# Appendix A. Zeta-function determinants beyond the harmonic assumption

## A.1 Conventions and the assumption

A coordinate $x$ of mass $m$ moves on the real line in a potential $V(x)$ and is in thermal equilibrium at temperature $\Theta$. We write $\beta=1/(k_B\Theta)$ and reserve the letter $T$ for the length of the imaginary-time interval, $T=\hbar\beta$. The partition function is the integral over closed paths

$$Z=\int_{x(0)=x(T)}\mathcal Dx\;e^{-S/\hbar},\qquad S=\int_0^T\Big[\tfrac12 m\dot x^2+V(x)\Big]dt.\tag{A1}$$

The potential is taken to be smooth and confining, with a single minimum of nonzero curvature. The minimum is placed at $x=0$ and defines the zero of energy, so that

$$V(x)=\tfrac12 m\omega^2x^2+\frac{g_3}{3!}x^3+\frac{g_4}{4!}x^4+\dots\tag{A2}$$

The assumption under examination is the harmonic one: $V$ equals the first term of (A2). Its partition function is called $Z_0$. We use the abbreviations

$$u=\omega T=\beta\hbar\omega,\qquad \ell^2=\frac{\hbar}{2m\omega},\qquad \bar n=\frac1{e^u-1},\qquad \kappa=\coth\frac u2=2\bar n+1.$$

For an operator $L$ with positive eigenvalues $\lambda_n$, the zeta function and the determinant are defined by

$$\zeta_L(s)=\sum_n\lambda_n^{-s},\qquad \det L=e^{-\zeta_L'(0)}.\tag{A3}$$

The sum is taken at large $\operatorname{Re}s$ and continued analytically to $s=0$. Times are measured in a fixed unit, which makes the eigenvalues pure numbers. Multiplying $L$ by a constant $c>0$ multiplies $\zeta_L(s)$ by $c^{-s}$, and therefore

$$\det(cL)=c^{\zeta_L(0)}\det L.\tag{A4}$$

## A.2 The determinants at constant frequency

With Dirichlet conditions on $[0,T]$, the operator $-d^2/dt^2$ has the eigenvalues $\mu_n=(n\pi/T)^2$, $n\ge1$. Its zeta function is $\zeta_0(s)=(T/\pi)^{2s}\zeta_R(2s)$, where $\zeta_R$ is Riemann's function. The values $\zeta_R(0)=-\tfrac12$ and $\zeta_R'(0)=-\tfrac12\ln2\pi$ give $\zeta_0(0)=-\tfrac12$ and $\zeta_0'(0)=-\ln(T/\pi)-\ln2\pi=-\ln2T$. Hence

$$\det{}_D\Big(-\frac{d^2}{dt^2}\Big)=2T.\tag{A5}$$

For $L=-d^2/dt^2+\omega^2$ every eigenvalue is raised by the same amount $\omega^2$, and the zeta function can be split as

$$\zeta_D(s)=\zeta_0(s)+\sum_{n\ge1}\mu_n^{-s}\Big[\Big(1+\frac{\omega^2}{\mu_n}\Big)^{-s}-1\Big].$$

The terms of the remaining sum fall off as $n^{-2s-2}$, so it is analytic for $\operatorname{Re}s>-\tfrac12$ and may be differentiated term by term at the origin. It vanishes at $s=0$, and its derivative there is $-\sum_n\ln(1+\omega^2/\mu_n)$. Euler's product $\prod_n(1+u^2/n^2\pi^2)=\sinh u/u$ then yields

$$\det{}_DL=\frac{2\sinh\omega T}{\omega},\qquad \zeta_D(0)=-\frac12,\qquad \det{}_D(cL)=c^{-1/2}\det{}_DL.\tag{A6}$$

With periodic conditions and $\omega>0$, the spectrum consists of the single eigenvalue $\omega^2$ and the doubly degenerate eigenvalues $(2\pi n/T)^2+\omega^2$, $n\ge1$. The latter are the Dirichlet eigenvalues of an interval of length $T/2$. Thus $\zeta_P(s)=\omega^{-2s}+2\zeta_D(s)|_{T/2}$, and

$$\det{}_PL=\omega^2\Big[\frac{2\sinh(\omega T/2)}{\omega}\Big]^2=4\sinh^2\frac{\omega T}2,\qquad \zeta_P(0)=0.\tag{A7}$$

By (A4), the periodic determinant is independent of a constant factor in front of $L$, and so of the unit of time.

## A.3 Where the assumption enters

Consider the diagonal element $\rho(x_0)=\langle x_0|e^{-\beta H}|x_0\rangle$, where $H$ is the Hamiltonian. It is the integral over paths that begin and end at $x_0$. Write each path as $x_{\rm cl}+\eta$, where $x_{\rm cl}$ makes the action stationary and $\eta$ obeys Dirichlet conditions. For a general potential the expansion in $\eta$ reads

$$S=S_{\rm cl}+\frac m2\int_0^T\eta\Big[-\frac{d^2}{dt^2}+\frac{V''(x_{\rm cl}(t))}{m}\Big]\eta\,dt+\sum_{k\ge3}\frac1{k!}\int_0^TV^{(k)}(x_{\rm cl}(t))\,\eta^k\,dt.\tag{A8}$$

The harmonic assumption acts on each of the three terms of (A8). It makes the equation for $x_{\rm cl}$ linear, so that $S_{\rm cl}$ is quadratic in $x_0$. It removes the last sum, which makes the integral over $\eta$ Gaussian and proportional to an inverse square root of a determinant. It also replaces $V''(x_{\rm cl}(t))/m$ by the constant $\omega^2$. The fluctuation operator then has the uniformly shifted spectrum used in (A6), and its determinant is independent of the end point $x_0$.

With these simplifications,

$$\rho(x_0)=A\,(\det{}_DL)^{-1/2}e^{-S_{\rm cl}/\hbar}.$$

The ratio of the Gaussian integrals at two frequencies is fixed by the convergent product of eigenvalue ratios, which by Section A.2 equals the ratio of the zeta determinants. The factor $A$ is therefore independent of $\omega$. Comparing (A5) with the free-particle value $\rho=\sqrt{m/2\pi\hbar T}$ gives $A=\sqrt{m/\pi\hbar}$. If $cL$ is used in place of $L$, the same comparison absorbs the factor $c^{-1/2}$ of (A6) into $A$.

The stationary path is $x_{\rm cl}=x_0\cosh[\omega(t-T/2)]/\cosh(u/2)$, with action $S_{\rm cl}=m\omega x_0^2\tanh(u/2)$. Because the determinant does not depend on $x_0$, it can be taken out of the trace $\int\rho\,dx_0$, which leaves

$$Z_0=\Big[\omega\tanh\frac u2\,\det{}_DL\Big]^{-1/2}=(\det{}_PL)^{-1/2}=\frac1{2\sinh(u/2)}.\tag{A9}$$

The middle equality follows from $2\sinh u\,\tanh(u/2)=4\sinh^2(u/2)$. The Dirichlet and periodic determinants thus give the same harmonic partition function.

## A.4 The first correction

### Ordering of the terms

We now keep $g_3,g_4,\dots$ and expand the closed paths of (A1) about the minimum. This treats the changes in all three terms of (A8) together, since the integration over $x_0$ is part of the periodic integral. In the variables $y=x/\ell$ and $\tau=\omega t$,

$$\frac S\hbar=\frac14\int_0^u\Big[\Big(\frac{dy}{d\tau}\Big)^2+y^2\Big]d\tau+W,\qquad W=\sum_{k\ge3}\frac{\gamma_k}{k!}\int_0^uy^k\,d\tau,\qquad \gamma_k=\frac{g_k\ell^k}{\hbar\omega}.\tag{A10}$$

It follows that $Z=Z_0\langle e^{-W}\rangle$, where the brackets denote the normalized Gaussian average over periodic paths. The normalization of the measure cancels in this average, so the correction is independent of $A$ and $c$. The cumulant expansion gives

$$\ln\frac Z{Z_0}=-\langle W\rangle+\tfrac12\big(\langle W^2\rangle-\langle W\rangle^2\big)+\dots\tag{A11}$$

At fixed $u$ and fixed potential, $\gamma_k$ is proportional to $\hbar^{k/2-1}$. We order (A11) as an asymptotic series in this power of $\hbar$. Terms of half-integer order contain an odd number of factors $y$ and average to zero. The first correction, called $\delta_1$, is of order $\hbar$ and consists of $\gamma_4$ taken once and $\gamma_3$ taken twice. The terms after it are of order $\hbar^2$.

### The covariance

The Gaussian weight in (A10) has the covariance $G(\tau)=\langle y(\tau)y(0)\rangle$, which is the periodic solution of $\tfrac12(-d^2/d\tau^2+1)G=\delta(\tau)$:

$$G(\tau)=\frac{\cosh(u/2-\tau)}{\sinh(u/2)},\qquad 0\le\tau\le u.\tag{A12}$$

This function solves the homogeneous equation inside the interval. Its slope is $-1$ at $\tau=0$ and $+1$ at $\tau=u$, which supplies the required jump. At equal times it is the logarithmic derivative of the determinant (A7),

$$G(0)=\kappa=\frac{d}{du}\ln\det{}_PL.\tag{A13}$$

Since $G$ is bounded, the integrals in (A11) are finite and need no further regularization. With the substitution $\sigma=\sinh(u/2-\tau)$ and the identity $1/\sinh^2(u/2)=\kappa^2-1$, the two that are needed become

$$\int_0^uG\,d\tau=2,\qquad \int_0^uG^3\,d\tau=\frac{2}{\sinh^2(u/2)}+\frac23=2\Big(\kappa^2-\frac23\Big).\tag{A14}$$

### The contractions

By Wick's theorem, the average of a product of Gaussian variables is the sum over all pairings. Four factors at the same time can be paired in three ways, so $\langle y^4\rangle=3\kappa^2$. The quartic term contributes $-u\gamma_4\kappa^2/8$ to (A11).

The square of the cubic term contains three factors at time $\tau$ and three at time $\tau'$. In nine pairings a single pair joins the two times and the other factors pair at equal times. In the remaining six, all three pairs join the two times. Therefore

$$\langle y^3(\tau)\,y^3(\tau')\rangle=9\kappa^2G(|\tau-\tau'|)+6\,G^3(|\tau-\tau'|).$$

By periodicity one of the two time integrations gives a factor $u$. The prefactor is $\tfrac12(\gamma_3/3!)^2$, and (A14) supplies the other integration. Adding the quartic contribution, we obtain

$$\delta_1=-\frac{u\gamma_4}{8}\kappa^2+\frac{u\gamma_3^2}{4}\kappa^2+\frac{u\gamma_3^2}{6}\Big(\kappa^2-\frac23\Big).\tag{A15}$$

The corrected form of (A9) is thus

$$\ln Z=-\frac12\ln\det{}_PL+u\Big[\frac{\gamma_3^2}{36}\big(15\kappa^2-4\big)-\frac{\gamma_4}{8}\kappa^2\Big]+O(\hbar^2).\tag{A16}$$

Because $\kappa>1$, a cubic term of either sign raises $Z$ at this order, and a positive quartic term lowers it.

The second term of (A15) can be traced to the dependence of the determinant on position. A constant displacement $y_0$ changes the curvature from $\omega^2$ to $\omega^2(1+2\gamma_3y_0)$ and hence $u$ to $u(1+\gamma_3y_0)$, to first order. By (A13), $\tfrac12\ln\det_PL$ then changes by $u\gamma_3\kappa y_0/2$, while the displacement adds $uy_0^2/4$ to $S/\hbar$. The sum of the two is smallest at $y_0=-\gamma_3\kappa$, where it equals $-u\gamma_3^2\kappa^2/4$. This is the second term of (A15), with the sign reversed because it enters $-\ln Z$. The same displacement follows from Wick's theorem as the leading mean value,

$$\langle y\rangle_{\rm anh}=-\frac{\gamma_3}{2}\,\kappa\int_0^uG\,d\tau=-\gamma_3\kappa.\tag{A17}$$

## A.5 The Morse well and the next order

As a model of a bond we take the Morse potential $V=D(1-e^{-ax})^2$, with depth $D$ and inverse range $a$. Its derivatives at the minimum are $m\omega^2=2Da^2$, $g_3=-6Da^3$ and $g_4=14Da^4$. Both couplings are then fixed by one parameter:

$$\chi=\frac{\hbar\omega}{4D}=a^2\ell^2,\qquad \gamma_3=-\frac32\sqrt\chi,\qquad \gamma_4=\frac72\chi.$$

The three terms of (A15) become $-7u\chi\kappa^2/16$, $9u\chi\kappa^2/16$ and $u\chi(3\kappa^2-2)/8$. Their sum is

$$\delta_1=\frac{u\chi}{4}\big(2\kappa^2-1\big).\tag{A18}$$

It is positive at every temperature, whereas the quartic term taken alone is negative.

The Morse potential tends to $D$ at large $x$ and is not confining, so its partition function needs a definition. We define it as the sum over the bound levels, which for the Morse potential on the line are

$$E_n=\hbar\omega\,(v-\chi v^2),\qquad v=n+\tfrac12<\frac1{2\chi},\qquad n=0,1,\dots$$

The sum is

$$Z_b=\sum_{v<1/2\chi}e^{-uv}\,e^{u\chi v^2}.\tag{A19}$$

Expanding (A19) in $\chi$ at fixed $u$ checks (A18) independently and also gives the next term. Every bound level has $\chi v<\tfrac12$, so each summand is at most $e^{-uv/2}$. If the second exponential is expanded through order $\chi^p$, Taylor's theorem bounds the summed remainder by $(u\chi)^{p+1}\sum_v v^{2p+2}e^{-uv/2}/(p+1)!$, and this sum converges. Extending the retained terms to all $n$ adds a tail proportional to $e^{-u/2\chi}$ times powers of $1/\chi$, which vanishes faster than any power of $\chi$. Consequently

$$\ln\frac{Z_b}{Z_0}=u\chi\,M_2+\frac{(u\chi)^2}{2}\big(M_4-M_2^2\big)+O(\chi^3),\qquad M_k=\frac1{Z_0}\Big(-\frac d{du}\Big)^kZ_0,$$

where $M_k$ is the thermal mean of $v^k$ in the harmonic oscillator. Repeated use of $dZ_0/du=-\kappa Z_0/2$ and $d\kappa/du=-(\kappa^2-1)/2$ gives

$$M_2=\frac{2\kappa^2-1}{4},\qquad M_4=\frac{24\kappa^4-28\kappa^2+5}{16}.$$

The first-order term $u\chi M_2$ coincides with the path-integral result (A18). The second-order term is

$$\delta_2=\frac{(u\chi)^2}{8}\big(\kappa^2-1\big)\big(5\kappa^2-1\big).\tag{A20}$$

The condition for stopping at first order is taken to be $\delta_2\ll\delta_1$. For $u\to0$, where $\kappa\to2/u$, the two terms reduce to $\delta_1\to k_B\Theta/2D$ and $\delta_2/\delta_1\to5k_B\Theta/4D$. In that limit the condition requires a thermal energy small compared with the depth of the well.

## A.6 Consequences of the correction

With $\kappa^2=1+4\bar n(\bar n+1)$, equation (A18) separates into two parts:

$$\delta_1=\frac{u\chi}{4}+2u\chi\,\bar n(\bar n+1).\tag{A21}$$

The first part is $\beta$ times the lowering $\chi\hbar\omega/4$ of the ground level. It drops out of the partition function counted from that level, $q=e^{\beta E_0}Z_b$. With the harmonic value $q_0=1/(1-e^{-u})$, we have $\ln(q/q_0)=2u\chi\,\bar n(\bar n+1)$ to first order.

This thermal part cannot be absorbed into a temperature-independent frequency in the determinant. Replacing $\omega$ by $\omega(1-\epsilon)$ changes $\ln q_0$ by $\epsilon u\bar n$ to first order. Agreement with (A21) would need $\epsilon=2\chi(\bar n+1)$, which depends on temperature. The lowest level spacing, $E_1-E_0=\hbar\omega(1-2\chi)$, corresponds to $\epsilon=2\chi$. Using it in the determinant recovers the fraction $1/(\bar n+1)=1-e^{-u}$ of the thermal part and leaves the residue $2u\chi\bar n^2$.

The vibrational heat capacity is $C=k_Bu^2\,d^2\ln Z_b/du^2$, with the derivative taken at fixed $\chi$. Its harmonic value is $C_0=k_Bu^2w$, where $w=\bar n(\bar n+1)$. The first part of (A21) is linear in $u$ and does not contribute. For the second part we use $dw/du=-\kappa w$ and $d^2w/du^2=\tfrac12(3\kappa^2-1)w$, and find to first order

$$\frac{C-C_0}{C_0}=\chi\big[u(3\kappa^2-1)-4\kappa\big].\tag{A22}$$

## A.7 Size of the correction for a model of N₂ at 2000 K

We model the vibration of N₂ as a single, nonrotating Morse oscillator in equilibrium over its bound levels. Two atoms of mass 14 amu give the reduced mass $m$ = 7 amu. The harmonic wavenumber is assumed to be 2400 cm⁻¹, and the depth is assumed to be $D$ = 10 eV. Both are round model parameters, and all values below belong to this model.

The vibrational quantum is $\hbar\omega$ = 0.298 eV, which gives $\chi$ = 0.00744 and 67 bound levels. The length scales are $\ell$ = 3.17 pm and $1/a$ = 36.7 pm. At $\Theta$ = 2000 K the interval has the length $T$ = 3.82 fs, so that $u$ = 1.727, $\kappa$ = 1.433 and $\bar n$ = 0.216.

With the femtosecond as the unit of time, the Dirichlet determinants (A5) and (A6) are 7.64 and 12.0. The periodic determinant is 3.799, and (A9) gives $Z_0$ = 0.5131. The harmonic root-mean-square displacement is $\ell\sqrt\kappa$ = 3.79 pm. By (A17), the cubic term lengthens the bond on average by 0.587 pm.

The contributions to the logarithm of the partition function are as follows.

| Contribution | Expression | Value |
|---|---|---|
| Quartic term | $-7u\chi\kappa^2/16$ | −0.01154 |
| Cubic term, one joining pair | $9u\chi\kappa^2/16$ | 0.01483 |
| Cubic term, three joining pairs | $u\chi(3\kappa^2-2)/8$ | 0.006677 |
| First correction | $\delta_1$, (A18) | 0.009973 |
| Second correction | $\delta_2$, (A20) | 2.011 × 10⁻⁴ |
| Sum over bound levels | $\ln(Z_b/Z_0)$, (A19) | 0.01018 |

The cubic terms outweigh the quartic term, and the net first correction raises the partition function by about one percent, from 0.5131 to $Z_0e^{\delta_1}$ = 0.5182. The sum over bound levels is $Z_b$ = 0.5183. The ratio $\delta_2/\delta_1$ is 0.0202, so the condition for stopping at first order is met. What remains of $\ln(Z_b/Z_0)$ after both corrections is 9.3 × 10⁻⁶, less than a tenth of $\delta_2$.

The contributions $\delta_1$ and $\delta_2$ to $\ln(Z_b/Z_0)$, and the remainder after both, are plotted against temperature for the same well, with $D$ = 10 eV and $\chi$ = 0.00744 held fixed. The first correction passes through a shallow minimum, since the ground-level part $u\chi/4$ falls on heating while the thermal part grows. The second correction and the remainder lie far below it at low temperature but rise more steeply, so stopping at first order becomes less accurate as $k_B\Theta/D$ increases.

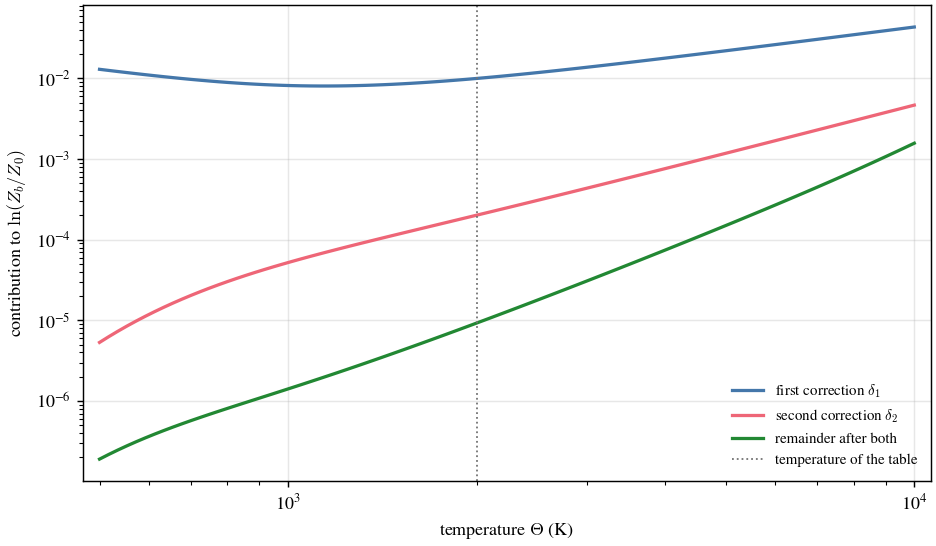

In the split (A21), the lowering of the ground level accounts for 0.00321 and the thermal part for 0.00676. The latter is the first correction to $\ln q$, whose harmonic value follows from $q_0$ = 1.216. Evaluating the determinant at the lowest level spacing recovers 82.2 % of the thermal part and leaves 0.00120 in $\ln q$.

The harmonic heat capacity is $C_0/k_B$ = 0.785. Equation (A22) raises it by 2.36 %, and the sum over bound levels raises it by 2.52 %. In this model at 2000 K, the relative first-order change of the heat capacity is thus more than twice that of the partition function.